\section*{Appendix: Charge, shielding and cutoff of the ReaxFF Coulomb term from Zn--O pair energies}

\subsection*{The pair term}

In ReaxFF two atoms a distance $r$ apart, with charges $q_i e$ and $q_j e$ ($e$ is the elementary charge), have the Coulomb energy
\begin{equation}
E(r)=k\,q_iq_j\,\frac{\mathrm{Tap}(r/R_c)}{(r^3+\gamma^{-3})^{1/3}},
\qquad k=\frac{e^2}{4\pi\varepsilon_0}=14.40\ \text{eV\,\AA}.
\label{eq:pair}
\end{equation}
Here $\gamma>0$ is the shielding parameter of the pair, an inverse length, and $R_c$ is the cutoff radius. We hold the charges fixed as $r$ varies. With $x=r/R_c$, the taper $\mathrm{Tap}(x)$ is zero for $x\ge1$. On $0\le x\le1$ it is the polynomial of degree at most seven that has $\mathrm{Tap}(0)=1$, $\mathrm{Tap}(1)=0$ and vanishing first, second and third derivatives at both ends.

The derivative $\mathrm{Tap}'$ then has degree at most six and triple zeros at $0$ and $1$, so it equals $Cx^3(1-x)^3$ with a constant $C$. Its integral over the interval must be $-1$, and $\int_0^1x^3(1-x)^3\,dx=1/140$. Hence
\begin{equation}
\mathrm{Tap}'(x)=-140\,x^3(1-x)^3,
\label{eq:slope}
\end{equation}
and integration from $0$ gives
\begin{equation}
\begin{aligned}
\mathrm{Tap}(x)&=20x^7-70x^6+84x^5-35x^4+1\\
&=(1-x)^4\,(1+4x+10x^2+20x^3).
\end{aligned}
\label{eq:tap}
\end{equation}
The taper falls monotonically. Since $x(1-x)$ has its maximum $1/4$ at $x=1/2$, the steepest slope with respect to $r$ lies at $R_c/2$ and has the magnitude $140/(64R_c)=35/(16R_c)$. The factor $(1-x)^4$ makes $E$ and its first three derivatives vanish at the cutoff. At contact the denominator of Eq.~\eqref{eq:pair} tends to $1/\gamma$, so the energy has the finite limit
\begin{equation}
E(0)=k\,\gamma\,q_iq_j .
\label{eq:contact}
\end{equation}

\subsection*{The data}

For wurtzite ZnO we take the compiled room-temperature lattice constants $a=3.25$~\AA{} and $c=5.207$~\AA{} (arXiv:1206.3780). Each Zn atom has an O neighbour displaced by $uc$ along the hexagonal axis, and we use the assumed value $u=0.375$. Lattice translations of this neighbour along the axis and in the basal plane give the other three Zn--O distances of the table.

The energies $E_n$ stand for the Coulomb term of a single Zn--O pair, as a force-field calculation at fixed charges would report it. They are made up for this exercise and rounded to the nearest meV, so what follows from them describes the model and not the material. Their errors are taken to be independent, with zero mean and standard deviation $\sigma=2$~meV, rounding included.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & distance & $r_n$ (\AA) & $E_n$ (eV)\\
\hline
1 & $uc$ & $1.953$ & $-5.730$\\
2 & $(1-u)c$ & $3.254$ & $-3.252$\\
3 & $(1+u)c$ & $7.160$ & $-0.192$\\
4 & $\sqrt{a^2+(1-u)^2c^2}$ & $4.599$ & $-1.641$\\
\hline
\end{tabular}
\end{center}

The charges enter Eq.~\eqref{eq:pair} through the product $Q=-q_{\mathrm{Zn}}q_{\mathrm{O}}$, which is positive because the energies are negative. The problem is to find $Q$, $\gamma$ and $R_c$, with their errors, from the first three energies. The fourth is kept as a check.

\subsection*{Inversion}

Because $E_3\ne0$, the cutoff exceeds $r_3$. For a trial cutoff $R>r_3$ define
\begin{equation}
z_n(R)=\left[\frac{k\,\mathrm{Tap}(r_n/R)}{|E_n|}\right]^3 .
\end{equation}
The cube of Eq.~\eqref{eq:pair} shows that at $R=R_c$
\begin{equation}
z_n=\frac{r_n^3+\gamma^{-3}}{Q^3},
\label{eq:line}
\end{equation}
so the points $(r_n^3,z_n)$ lie on a straight line. With $\lambda=(r_2^3-r_1^3)/(r_3^3-r_1^3)=0.0752$, three points are collinear when $z_2=(1-\lambda)z_1+\lambda z_3$. This is one equation for the cutoff:
\begin{equation}
\Phi(R)\equiv A+B=1,\qquad
A=(1-\lambda)\frac{z_1}{z_2},\qquad B=\lambda\frac{z_3}{z_2}.
\label{eq:root}
\end{equation}
As $R\to r_3$, $B$ vanishes and $\Phi$ tends to $A_0=A(r_3)=0.587$, which is below one. As $R\to\infty$ all tapers tend to one and $\Phi$ tends to $365$, which is above one. A root therefore exists.

To show that it is unique, introduce the logarithmic sensitivity of the taper to the cutoff,
\begin{equation}
t(x)=-\frac{x\,\mathrm{Tap}'(x)}{\mathrm{Tap}(x)}
=\frac{140\,x^4}{1+3x+6x^2+10x^3-20x^4},
\label{eq:t}
\end{equation}
which is positive for $0<x<1$. With $t_n=t(r_n/R)$ we have $d\ln z_n/d\ln R=3t_n$. The derivative of $140x^2/t$ is $-2x^{-3}-3x^{-2}+10-40x$. It is negative for $x\ge1/4$ because $10-40x\le0$, and for $x<1/4$ because $3x^{-2}>10$. Thus $t/x^2$ increases with $x$, so that $t_1<t_2$ and $t_3>(r_3/r_2)^2t_2$. The first inequality makes $A$ decrease with $R$, whence $B>1-A_0$ at any root. At any root, therefore,
\begin{equation}
\frac{d\Phi}{d\ln R}=3\,(At_1+Bt_3-t_2)
>3t_2\left[(1-A_0)\frac{r_3^2}{r_2^2}-1\right].
\end{equation}
The bracket equals $0.998$ and is positive. Every root is thus an upward crossing, and the continuous function $\Phi$ cannot have two of them without a downward crossing between.

Numerical solution of Eq.~\eqref{eq:root} gives $R_c=9.997$~\AA. The slope and intercept of the line \eqref{eq:line} then give
\begin{equation}
Q=\left(\frac{r_2^3-r_1^3}{z_2-z_1}\right)^{1/3},
\qquad
\gamma=\left(Q^3z_1-r_1^3\right)^{-1/3},
\label{eq:Qgamma}
\end{equation}
that is, $Q=0.9028$ and $\gamma=0.6794$~\AA$^{-1}$.

\subsection*{Propagation of errors}

We work to first order in the relative errors $\epsilon_n=\delta E_n/E_n$, at fixed distances. The logarithmic differential of Eq.~\eqref{eq:pair} is
\begin{equation}
\epsilon_n=\delta\ln Q+w_n\,\delta\ln\gamma+t_n\,\delta\ln R_c,
\qquad w_n=\frac{1}{1+\gamma^3r_n^3}.
\label{eq:lin}
\end{equation}
At the solution, $(w_1,w_2,w_3)=(0.300,\,0.0847,\,0.00861)$ and $(t_1,t_2,t_3)=(0.110,\,0.575,\,7.94)$. In relative terms the shortest distance is the most sensitive to the shielding, and the longest to the cutoff.

Subtracting the equation for $n=1$ from the other two removes $\delta\ln Q$. The remaining pair has the determinant
\begin{equation}
D=(w_2-w_1)(t_3-t_1)-(w_3-w_1)(t_2-t_1)=-1.55,
\end{equation}
and Cramer's rule gives
\begin{equation}
\begin{aligned}
\delta\ln\gamma&=\frac{(t_2-t_3)\epsilon_1+(t_3-t_1)\epsilon_2+(t_1-t_2)\epsilon_3}{D},\\
\delta\ln R_c&=\frac{(w_3-w_2)\epsilon_1+(w_1-w_3)\epsilon_2+(w_2-w_1)\epsilon_3}{D},\\
\delta\ln Q&=\epsilon_1-w_1\,\delta\ln\gamma-t_1\,\delta\ln R_c .
\end{aligned}
\label{eq:cramer}
\end{equation}
For the parameters $(p_1,p_2,p_3)=(Q,\gamma,R_c)$ this reads $\delta\ln p_\mu=\sum_nM_{\mu n}\epsilon_n$, with
\begin{equation}
M=\begin{pmatrix}
-0.431 & 1.536 & -0.105\\
4.753 & -5.054 & 0.301\\
0.049 & -0.188 & 0.139
\end{pmatrix}.
\end{equation}
Since the data errors are independent, the covariance of the logarithms of the parameters is
\begin{equation}
V_{\mu\nu}=\sigma^2\sum_{n=1}^{3}\frac{M_{\mu n}M_{\nu n}}{E_n^2}.
\label{eq:cov}
\end{equation}
The square roots of its diagonal elements are the relative standard errors: $0.15$\% for $Q$, $0.47$\% for $\gamma$ and $0.15$\% for $R_c$. The inferred parameters are therefore
\begin{equation}
\begin{aligned}
Q&=0.9028\pm0.0013,\\
\gamma&=(0.6794\pm0.0032)\ \text{\AA}^{-1},\\
R_c&=(9.997\pm0.015)\ \text{\AA}.
\end{aligned}
\end{equation}
The shielding parameter has the largest relative error, and $E_3$ supplies $99.4$\% of the variance of $R_c$. To test the linearisation, we replace $E_3$ by $E_3+\sigma$ and solve Eqs.~\eqref{eq:root} and \eqref{eq:Qgamma} again. This changes $\gamma$ by $-0.313$\%, against $-0.313$\% from Eq.~\eqref{eq:cramer}.

Two systematic errors follow from the form of Eq.~\eqref{eq:pair}. A common factor in all energies multiplies $Q$ and leaves $\gamma$ and $R_c$ unchanged. A common factor $s$ in all distances, at fixed energies, turns $(Q,\gamma,R_c)$ into $(sQ,\gamma/s,sR_c)$. Both are absorbed by the parameters, so agreement with a further energy of the same set cannot reveal them.

\subsection*{Derived quantities and check}

For a neutral crystal with one charge per species, $q_{\mathrm{Zn}}=-q_{\mathrm{O}}=\sqrt{Q}=0.9501\pm0.0007$, the relative error being half that of $Q$. The steepest slope of the taper is $35/(16R_c)=(0.2188\pm0.0003)$~\AA$^{-1}$.

By Eq.~\eqref{eq:contact} the contact energy is $E(0)=-kQ\gamma$, with relative variance $V_{11}+V_{22}+2V_{12}$. The errors of $Q$ and $\gamma$ have the correlation coefficient $V_{12}/\sqrt{V_{11}V_{22}}=-0.97$, so they partly cancel in the product. The result is $E(0)=(-8.83\pm0.03)$~eV, with a relative error of $0.33$\%, smaller than that of $\gamma$.

At the unused distance $r_4$, Eq.~\eqref{eq:lin} gives the predicted energy a relative variance $\sum_{\mu\nu}b_\mu V_{\mu\nu}b_\nu$, where $b=(1,w_4,t_4)$. The prediction is $E(r_4)=(-1.6409\pm0.0026)$~eV, which agrees with the tabulated $-1.641$~eV to within $\sigma$.

The distance $r$ runs in the figure from contact to beyond the cutoff, and the pair energy is drawn with and without the taper at the inferred values $Q=0.9028$, $\gamma=0.6794$~\AA$^{-1}$ and $R_c=9.997$~\AA. The tapered curve passes through the first three energies by construction and also meets the fourth, which was not used. Shielding levels both curves off at $E(0)=-8.83$~eV, while the taper changes the energy little at $r_1$ but removes most of it at $r_3$, which is why $E_3$ is the most sensitive to the cutoff.

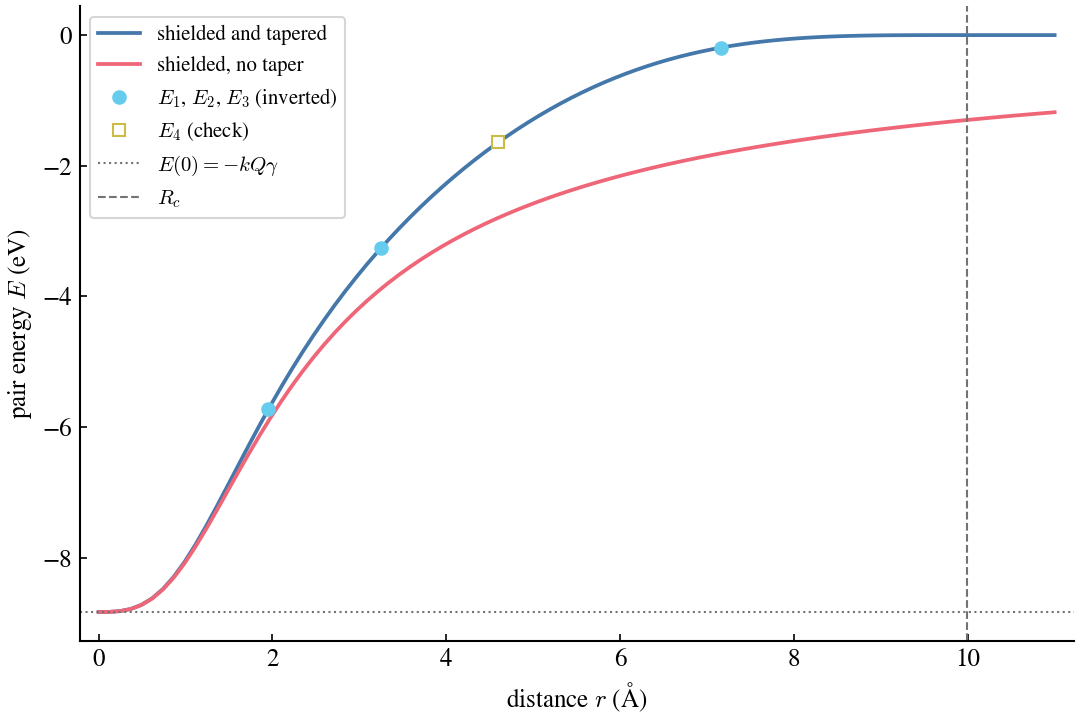

